\section*{The model and the claim}

\textbf{Lecturer.} Take a model of light-assisted polishing: an n-type silicon carbide layer in which photogenerated holes oxidise the surface, and a pad that takes the oxide away as fast as it forms. We treat the layer as two-dimensional, with $p$ excess holes per unit area. Holes are generated uniformly and steadily at the rate $G$ per unit area, diffuse laterally with coefficient $D$, and do not drift. Each hole disappears by recombination at the rate $k_b$ or by the surface reaction at the rate $k_s$, both constant. If one reacting hole removes the volume $\Omega$, the lifetime, the diffusion length and the local removal rate are
\begin{equation}
\tau=\frac{1}{k_b+k_s},\qquad L=\sqrt{D\tau},\qquad v=\Omega k_s p .
\label{eq:model}
\end{equation}
Without dislocations, generation balances loss, so $p_\infty=G\tau$ and $v_\infty=\Omega\eta G$, where $\eta=k_s\tau$ is the fraction of holes that react.

\textbf{Student.} Then $L$ depends on the slurry through $k_s$, and it is no constant of the crystal.

\textbf{Lecturer.} It belongs to the layer together with its slurry, and we hold it fixed. Now let a straight dislocation cross the layer at right angles. Its core is a disc of radius $r_0$ that absorbs perfectly: a hole that is born in the disc or touches its edge recombines at once and removes nothing. There is no removal without holes, and the relief that develops does not act back on generation or transport. Define the lost area by an integral over the whole plane,
\begin{equation}
A=\int\Bigl(1-\frac{v}{v_\infty}\Bigr)\,d^2r ,
\label{eq:def}
\end{equation}
so that the volume removed per unit time falls short by $v_\infty A$. With $x=r_0/L$, the claim is
\begin{equation}
A=\pi r_0^2+2\pi r_0L\,\frac{K_1(x)}{K_0(x)} ,
\label{eq:A}
\end{equation}
where the modified Bessel functions of the second kind are, for $s>0$,
\begin{equation}
K_\nu(s)=\frac12\int_{-\infty}^{\infty}e^{\nu\theta-s\cosh\theta}\,d\theta .
\label{eq:K}
\end{equation}
For $N$ dislocations per unit area, let $\bar v$ be the mean rate and $f=1-\bar v/v_\infty$ the fractional loss. The second claim is that $f$ approaches $NA$ at dilute density.

\textbf{Student.} A hole travels a distance of order $L$ before it disappears, so I would widen the core by $L$ and write $\pi(r_0+L)^2$.

\textbf{Lecturer.} We shall derive \eqref{eq:A} by two methods, and your disc will come out as its limit for a wide core.

\section*{First route: the steady hole density}

\textbf{Lecturer.} Outside the core, diffusion, loss and generation balance:
\begin{equation}
D\nabla^2p-\frac{p}{\tau}+G=0 .
\label{eq:balance}
\end{equation}
Perfect absorption means $p=0$ at $r=r_0$, and we require $p$ to stay bounded far away. Introduce the deficit $u=1-p/p_\infty$, which by \eqref{eq:model} is also the integrand of \eqref{eq:def}. The source term cancels and leaves $\nabla^2u=u/L^2$. With circular symmetry and $s=r/L$ this reads
\begin{equation}
\frac{d^2u}{ds^2}+\frac1s\frac{du}{ds}-u=0,\qquad u=1\ \text{at}\ s=x .
\end{equation}
This is the modified Bessel equation of order zero, with the solutions $I_0(s)$ and $K_0(s)$. The first grows without bound and is excluded. The value at the edge fixes the coefficient of the second:
\begin{equation}
u(r)=\frac{K_0(r/L)}{K_0(x)}\quad(r\ge r_0),\qquad u(r)=1\quad(r<r_0).
\label{eq:u}
\end{equation}

\textbf{Student.} That deficit is positive at every distance, and the rings grow with $r$. You have yet to show that the total is finite.

\textbf{Lecturer.} Use the identity $d[sK_1(s)]/ds=-sK_0(s)$, together with the exponential decay of $K_1$ at large argument:
\begin{equation}
\int_x^\infty sK_0(s)\,ds=xK_1(x).
\end{equation}
The core contributes its own area to \eqref{eq:def}, and the outside contributes the rest:
\begin{equation}
A=\pi r_0^2+\frac{2\pi L^2}{K_0(x)}\int_x^\infty sK_0(s)\,ds
=\pi r_0^2+2\pi L^2\,\frac{xK_1(x)}{K_0(x)} .
\end{equation}
Since $L^2x=r_0L$, this is \eqref{eq:A}.

\textbf{Student.} The holes missing from the surroundings must all arrive at the core, so the flux has to give the same number.

\textbf{Lecturer.} With $K_0'=-K_1$ and $Dp_\infty=GL^2$, the number of holes crossing the edge per unit time is
\begin{equation}
J=2\pi r_0D\,\frac{dp}{dr}\Big|_{r_0}=2\pi r_0LG\,\frac{K_1(x)}{K_0(x)} .
\end{equation}
Add the $\pi r_0^2G$ holes born inside, and the core consumes $GA$ holes per unit time.

\textbf{Student.} That is one dislocation. Two of them compete for the same holes, so I do not accept that their areas add.

\textbf{Lecturer.} We can bound the competition. Let the cores form a periodic pattern without overlap, with any number of them in a period. Let $u_i$ be the function \eqref{eq:u} centred on core $i$, let $U=\sum_iu_i$, and let $u$ now denote the true deficit. Call $\delta$ the largest value that the terms from all the other cores add up to anywhere on a core. On the cores we then have $u=1$ and $1\le U\le1+\delta$, so the two functions
\begin{equation}
\phi_1=U-u,\qquad \phi_2=u-\frac{U}{1+\delta}
\end{equation}
are non-negative there. Between the cores each obeys $\nabla^2\phi=\phi/L^2$. If either were negative somewhere, periodicity would give it a negative minimum between the cores. At a minimum the Laplacian is non-negative, while the equation would make it negative. Hence $U/(1+\delta)\le u\le U$ everywhere. The area average of $U$ is $NA$ and that of $u$ is $f$, which gives
\begin{equation}
\frac{NA}{1+\delta}\le f\le NA .
\label{eq:periodic}
\end{equation}

\textbf{Student.} That leaves the whole question inside $\delta$.

\textbf{Lecturer.} Take a square lattice of spacing $d=N^{-1/2}$. The $m$th square ring of sites around a core holds $8m$ sites, each at least $md-r_0$ from any point of that core. Because $\cosh\theta\ge1$, equation \eqref{eq:K} gives $K_0(s+\Delta)\le e^{-\Delta}K_0(s)$ for $\Delta\ge0$. With $q=e^{-d/L}$ and $\sum_{m\ge1}mq^{m-1}=(1-q)^{-2}$ we obtain
\begin{equation}
\delta\le\frac{8K_0\bigl((d-r_0)/L\bigr)}{(1-q)^2K_0(x)} .
\label{eq:delta}
\end{equation}
The right side falls exponentially as $d/L$ grows, and the two bounds in \eqref{eq:periodic} then close on $NA$.

\section*{Second route: the fate of one hole}

\textbf{Student.} Your flux check used the same solution \eqref{eq:u} as the integral. An independent derivation has to do without that boundary-value problem.

\textbf{Lecturer.} Then follow one hole. In a layer without dislocations it moves on a continuous Brownian path, and its displacement after the time $t$ has the probability density
\begin{equation}
P(r,t)=\frac{1}{4\pi Dt}\exp\Bigl(-\frac{r^2}{4Dt}\Bigr).
\end{equation}
Its lifetime is independent of the path and exceeds $t$ with probability $e^{-t/\tau}$. At the end of its life it reacts with probability $\eta$, wherever it is.

Let $h(r)$ be the probability that a hole born at the distance $r$ from the dislocation touches the core before its life ends; inside the core $h=1$. Each captured hole costs the mean volume $\Omega\eta$. The volume lost per unit time is therefore
\begin{equation}
\Omega\eta\int G\,h\,d^2r=v_\infty\int h\,d^2r,
\qquad\text{so}\qquad A=\int h\,d^2r .
\label{eq:count}
\end{equation}

\textbf{Student.} To find $h$ you need paths that stop at the core, and $P$ describes paths that do not.

\textbf{Lecturer.} Switch the absorption off and keep the circle $r=r_0$ as a mark. The probability of touching it is unchanged, because the paths are the same up to the first touch. Now put a small disc at the centre, and ask for the mean time that a hole born at the distance $r$ spends in it. Divided by the area of that disc, in the limit of vanishing size, this time is
\begin{equation}
g(r)=\int_0^\infty e^{-t/\tau}P(r,t)\,dt .
\label{eq:g}
\end{equation}
A continuous path from outside cannot reach the small disc without first touching the circle, which it does with probability $h(r)$. At that moment the hole is at the distance $r_0$ from the centre. By the strong Markov property of Brownian motion its further path is a fresh Brownian path, and by isotropy all points of the circle are equivalent.

\textbf{Student.} But the hole has used up part of its life on the way.

\textbf{Lecturer.} Given survival to the time $t$, the probability of surviving a further time $t'$ is $e^{-(t+t')/\tau}/e^{-t/\tau}=e^{-t'/\tau}$, the same as at birth. The hole therefore starts afresh in both respects, and
\begin{equation}
g(r)=h(r)\,g(r_0)\qquad(r\ge r_0).
\label{eq:renewal}
\end{equation}
Insert this in \eqref{eq:count}. The integrand is positive, so we may integrate over the plane before integrating over time. The Gaussian gives
\begin{equation}
\int_{r_0}^\infty P(r,t)\,2\pi r\,dr=\exp\Bigl(-\frac{r_0^2}{4Dt}\Bigr),
\end{equation}
and the lost area becomes a ratio of two time integrals:
\begin{equation}
A=\pi r_0^2+4\pi D\,
\frac{\int_0^\infty e^{-t/\tau-r_0^2/(4Dt)}\,dt}
{\int_0^\infty t^{-1}e^{-t/\tau-r_0^2/(4Dt)}\,dt} .
\label{eq:ratio}
\end{equation}
For any $r>0$, the substitution $t=(r\tau/2L)e^\theta$ turns $t/\tau+r^2/(4Dt)$ into $(r/L)\cosh\theta$. Comparison with \eqref{eq:K} then gives
\begin{equation}
\int_0^\infty t^{\nu-1}e^{-t/\tau-r^2/(4Dt)}\,dt
=2\Bigl(\frac{r\tau}{2L}\Bigr)^{\nu}K_\nu(r/L).
\label{eq:time}
\end{equation}
At $r=r_0$, the numerator of \eqref{eq:ratio} is the case $\nu=1$ and equals $\tau xK_1(x)$. The denominator is the case $\nu=0$ and equals $2K_0(x)$. Thus
\begin{equation}
A=\pi r_0^2+2\pi D\tau\,\frac{xK_1(x)}{K_0(x)} ,
\end{equation}
which is \eqref{eq:A} again, because $D\tau x=r_0L$.

\textbf{Student.} Yet $h$ refers to the place where a lost hole was born, and $u$ to the place where removal is missing. You seem to have identified them.

\textbf{Lecturer.} The count \eqref{eq:count} compares total volumes and needs no such identification. Their equality is a result: \eqref{eq:g} and \eqref{eq:time} give $g(r)=K_0(r/L)/(2\pi D)$, so \eqref{eq:renewal} makes $h$ the same function as \eqref{eq:u}.

\textbf{Student.} You still owe me the factor $N$ by this route. If the dislocations lie at random, some are close neighbours however small $N$ is.

\textbf{Lecturer.} Let their centres be a Poisson distribution of density $N$, with overlaps allowed. Draw the full path that a hole would follow without capture, and let $S$ be the area swept by a disc of radius $r_0$ carried along it. The hole is captured if some dislocation centre lies in this swept region, and escapes otherwise. A point at the distance $r$ from the birthplace is swept with probability $h(r)$, so the average over paths and lifetimes is $\langle S\rangle=A$. A Poisson distribution leaves an area $S$ empty with probability $e^{-NS}$. Since $f$ is the fraction of holes captured,
\begin{equation}
f=\bigl\langle1-e^{-NS}\bigr\rangle .
\label{eq:poisson}
\end{equation}
For $y\ge0$ we have $y-y^2/2\le1-e^{-y}\le y$, which places $f$ between $NA-N^2\langle S^2\rangle/2$ and $NA$.

\textbf{Student.} Long-lived holes could make $\langle S^2\rangle$ large.

\textbf{Lecturer.} Write $S^2$ as a double integral over pairs of swept points. In each pair, one point is first swept no later than the other, and counting the two orders costs a factor of at most $2$. Fix the earlier point. The later one lies in the region swept by the remaining path, and because the hole starts afresh, that region has the mean area $A$. Integrating over the earlier point gives another factor $A$. Hence $\langle S^2\rangle\le2A^2$, and
\begin{equation}
NA\,(1-NA)\le f\le NA .
\label{eq:random}
\end{equation}
For random positions, dilute therefore means $NA\ll1$, and $f$ falls short of $NA$ by a fraction no greater than $NA$.

\section*{Limits and numbers}

\textbf{Student.} Where is my disc of radius $r_0+L$?

\textbf{Lecturer.} For $x\gg1$, the asymptotic series of the Bessel functions give $K_1/K_0=1+1/(2x)-1/(8x^2)+\dots$, so
\begin{equation}
A=\pi(r_0+L)^2-\frac{\pi L^3}{4r_0}+\dots\qquad(r_0\gg L).
\end{equation}
For $x\ll1$ we have instead $xK_1\to1$ and $K_0\simeq\ln(2/x)-\gamma$, with $\gamma$ Euler's constant, so
\begin{equation}
A\simeq\frac{2\pi L^2}{\ln(2L/r_0)-\gamma}\qquad(r_0\ll L).
\label{eq:thin}
\end{equation}
As the core shrinks, your disc tends to $\pi L^2$, whereas $A$ tends to zero logarithmically. By \eqref{eq:renewal}, a hole born at the distance $L$ is captured with probability $K_0(1)/K_0(x)$, which vanishes in that limit; your disc counts it as certainly lost.

The curve of the full area \eqref{eq:A} follows the thin-core form \eqref{eq:thin} for narrow cores and crosses over to your disc only as $r_0$ approaches $L$. All three are plotted against the core radius, at a fixed, assumed diffusion length $L=1\,\mu\mathrm{m}$. Toward small radii your disc levels off at $\pi L^2$, while $A$ keeps falling slowly.

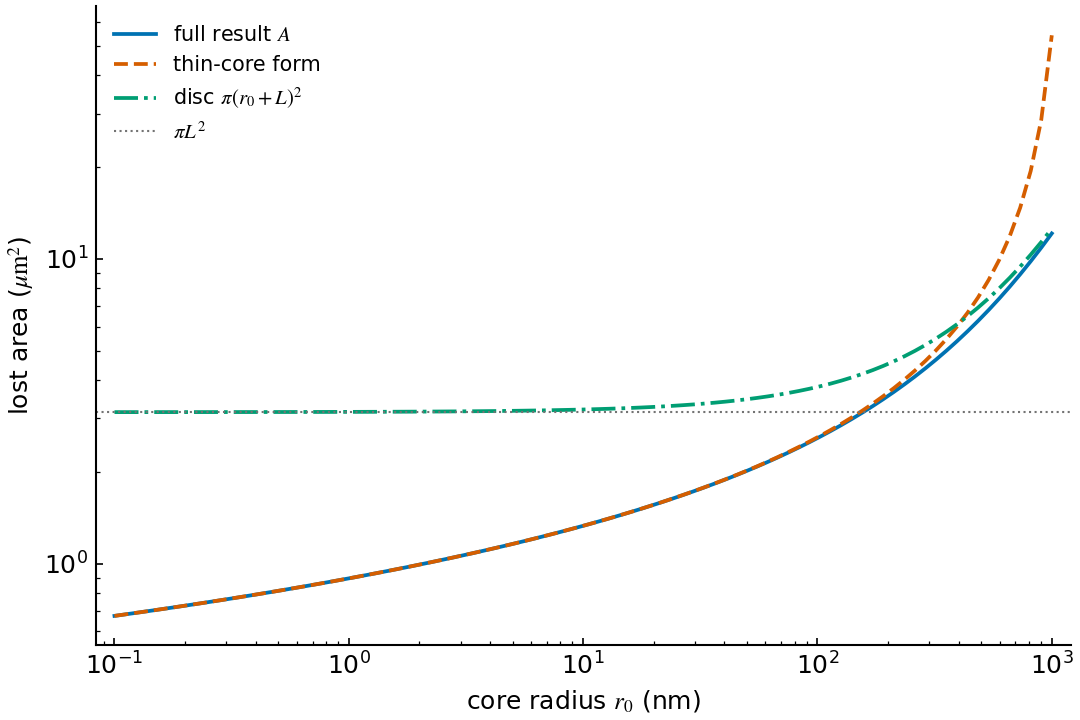

\textbf{Student.} Then the answer for our layer depends on a core radius that we have not fixed.

\textbf{Lecturer.} Take the density $N=10000\,\mathrm{cm^{-2}}$, an assumed diffusion length $L=1\,\mu\mathrm{m}$ and an assumed core radius $r_0=10\,\mathrm{nm}$. The results are those of this model layer. Equation \eqref{eq:A} gives $A=1.3308\,\mu\mathrm{m}^2$, and the thin-core form \eqref{eq:thin} gives $1.3309\,\mu\mathrm{m}^2$. Your disc has the area $3.20\,\mu\mathrm{m}^2$, too large by the factor $2.41$. With the alternative assumed radii $1\,\mathrm{nm}$ and $100\,\mathrm{nm}$, the lost area is $0.895\,\mu\mathrm{m}^2$ and $2.58\,\mu\mathrm{m}^2$. A factor of $100$ in the radius thus changes $A$ by the factor $2.89$.

Return to $r_0=10\,\mathrm{nm}$. The mean rate falls by $NA=0.0133$ per cent. For random positions, \eqref{eq:random} confines the loss between $0.013306$ and $0.013308$ per cent. On a square lattice the spacing is $d=100\,\mu\mathrm{m}$, and the bound \eqref{eq:delta} on $\delta$ has the decimal logarithm $-44.1$. Since $f\le NA$ in both arrangements, a loss of $1$ per cent would need at least $75.1$ times our density.

\textbf{Student.} With so small a loss, I would conclude that the dislocations leave the surface flat.

\textbf{Lecturer.} The mean does not control the local height. When the surface far from an isolated dislocation has receded by $H$, the surface at the distance $r$ has receded by $H[1-u(r)]$. Under our premises there remains a mound of profile $Hu(r)$, with height $H$ and volume $HA$. For our parameters it falls to half its height at $r=107\,\mathrm{nm}$, and at $r=L$ it retains $8.92$ per cent of its height.

\section*{What each route assumes}

\textbf{Student.} Both routes describe the same diffusing holes, so their agreement cannot establish the model.

\textbf{Lecturer.} It checks the calculation, and the premises stand behind both. These are two-dimensional transport without drift, constant $D$, $k_b$ and $k_s$, steady uniform generation, a circular perfect absorber, removal in proportion to the holes that react, and no feedback from the relief. Beyond that, the routes use the premises in different places.

The first route needs a density that obeys the linear steady equation \eqref{eq:balance} and stays bounded, a condition at the edge of the core, and the local law $v=\Omega k_sp$. The local law is what yields the shape of the mound. For many dislocations we added a periodic pattern, and dilute meant $\delta\ll1$. No statement about individual paths entered.

\textbf{Student.} Then perfect absorption enters that route through one boundary value, and I can weaken it.

\textbf{Lecturer.} Keep the interior of the core inactive, but give its edge a finite capture velocity $v_c$, so that $D\,dp/dr=v_cp$ at $r_0$. Outside, $u=CK_0(r/L)$ still holds, and the new condition reads $(D/L)CK_1(x)=v_c[1-CK_0(x)]$. Solving for $C$ and integrating as before gives
\begin{equation}
A_c=\pi r_0^2+\frac{2\pi r_0L\,K_1(x)}{K_0(x)+\dfrac{D}{v_cL}K_1(x)} .
\end{equation}
This is smaller than $A$ for every finite $v_c$. Perfect absorption is the limit $v_c\gg DK_1(x)/[LK_0(x)]$.

\textbf{Student.} And the second route, which had no boundary condition to weaken?

\textbf{Lecturer.} It needs holes that move independently of one another and are captured at the first touch. The factorisation \eqref{eq:renewal} rests on four further properties. Paths are continuous, so none jumps over the circle. The motion has no memory, so the path starts afresh. The lifetime is exponential, so the remaining life starts afresh too. The motion is isotropic and the core circular, so one value $g(r_0)$ serves for every point of contact. The count \eqref{eq:count} needs in addition a reaction probability $\eta$ that is the same for every hole that escapes capture. For many dislocations we added Poisson positions, and dilute meant $NA\ll1$.

\textbf{Student.} Uniform light is missing from that list, although the first route needed it to cancel the source term.

\textbf{Lecturer.} The capture probability $h$ does not contain $G$. The lost volume per unit time is therefore $\Omega\eta\int Gh\,d^2r$ for any steady pattern of light. Uniformity entered at the last step of \eqref{eq:count}, where $G$ was taken outside the integral. With that premise both routes give the area \eqref{eq:A}, and each in its own dilute limit gives $\bar v\simeq v_\infty(1-NA)$.